\section{Spontaneous etch rate from a six-state surface site}

\subsection{General balance}

Fluorine atoms of mass $m$ strike a flat tungsten surface that leaves as WF$_6$. The incident atoms are the inward-moving half of a Maxwellian ideal gas at temperature $T_g$. Its partial pressure $p$ counts F atoms alone, so their density is $n=p/(kT_g)$. With $v$ the velocity component towards the surface, the incident flux is
\begin{equation}
\Gamma=n\int_0^\infty v\sqrt{\frac{m}{2\pi kT_g}}\,e^{-mv^2/(2kT_g)}\,dv
=n\sqrt{\frac{kT_g}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT_g}} .
\label{eq:flux}
\end{equation}
Let $\varepsilon$ be the fraction of incident atoms that leaves in a product holding $x$ of them per substrate atom. Substrate atoms then leave at the rate $\varepsilon\Gamma/x$ per area. Each frees the volume $1/n_s$, where $n_s$ is the number density of substrate atoms, and the surface recedes at
\begin{equation}
R=\frac{\varepsilon\,p}{x\,n_s\sqrt{2\pi mkT_g}} .
\label{eq:rate}
\end{equation}
For WF$_6$, $x=6$.

\subsection{Model and closed solution}

The surface has $N_s$ sites per area, each with one exposed W atom carrying $j=0,\dots,5$ bound F atoms. F atoms arrive at each site at the rate $\nu=\Gamma/N_s$, whatever its state. An arriving atom binds with probability $a$ if $j=0$ and $b$ if $j\geq1$; otherwise it returns to the gas as an F atom. Bound atoms leave by one path: the sixth completes WF$_6$, which departs at once and exposes a new W atom with $j=0$.

Let $\theta_j$ be the fraction of sites in state $j$. In the steady state every step of the cycle carries the same current, so
\begin{equation}
a\theta_0=b\theta_1=\dots=b\theta_5,\qquad \sum_{j=0}^{5}\theta_j=1 ,
\end{equation}
with the solution
\begin{equation}
\theta_0=\frac{b}{5a+b},\qquad \theta_1=\dots=\theta_5=\frac{a}{5a+b} .
\end{equation}
Each site releases WF$_6$ at the rate $\nu b\theta_5$. Since each molecule carries six F atoms,
\begin{equation}
\varepsilon=\frac{6\nu b\theta_5}{\nu}=\frac{6ab}{5a+b} .
\label{eq:eps}
\end{equation}
One W atom removed per site lowers the surface by $N_s/n_s$. Hence
\begin{equation}
R=\nu b\theta_5\,\frac{N_s}{n_s}=\frac{\Gamma}{n_s}\,\frac{ab}{5a+b}
=\frac{\varepsilon\Gamma}{6n_s} ,
\label{eq:site}
\end{equation}
which is Eq.~(\ref{eq:rate}) with $x=6$. The site density cancels. For $a=b$, Eq.~(\ref{eq:eps}) gives $\varepsilon=a$.

\subsection{Numbers}

The conditions are $p=$ 1 Pa, $T_g=$ 400 K and $m=$ 18.998 amu. The model film has the assumed values $n_s=$ 60 nm$^{-3}$, $N_s=$ 15 nm$^{-2}$, $a=$ 0.1 and $b=$ 0.02, so the rates below belong to the model.

Equation~(\ref{eq:flux}) gives $\Gamma=$ 30.2 nm$^{-2}$\,ms$^{-1}$, and Eq.~(\ref{eq:eps}) gives $\varepsilon=$ 0.0231. Each site releases 7.75 molecules per second, and each release lowers the surface by 0.250 nm averaged over one site area. The product of the two is $R=$ 1.94 nm/s. Equation~(\ref{eq:rate}) gives 1.94 nm/s.

Putting the bare-site probability $a$ in place of $\varepsilon$ would multiply the rate by $a/\varepsilon=(5a+b)/(6b)=$ 4.33. The probability in Eq.~(\ref{eq:rate}) is therefore the average over the steady fluorinated surface, $\varepsilon=a\theta_0+b(1-\theta_0)$.

How does the error of this substitution depend on the bare-site probability? The figure shows $R$ against $a$ for the steady surface and with $a$ in place of $\varepsilon$, at fixed $b=$ 0.02, $p=$ 1 Pa and $T_g=$ 400 K, with $m$ and $n_s$ as above. The two rates agree only at $a=b$: for smaller $a$ the substitution gives too low a rate, and for larger $a$ too high a rate, because the steady-state rate levels off while the substituted one keeps rising in proportion to $a$.

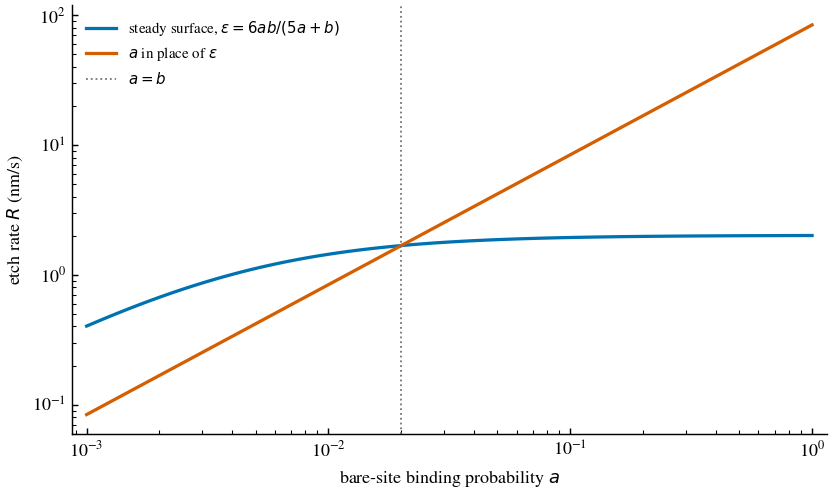

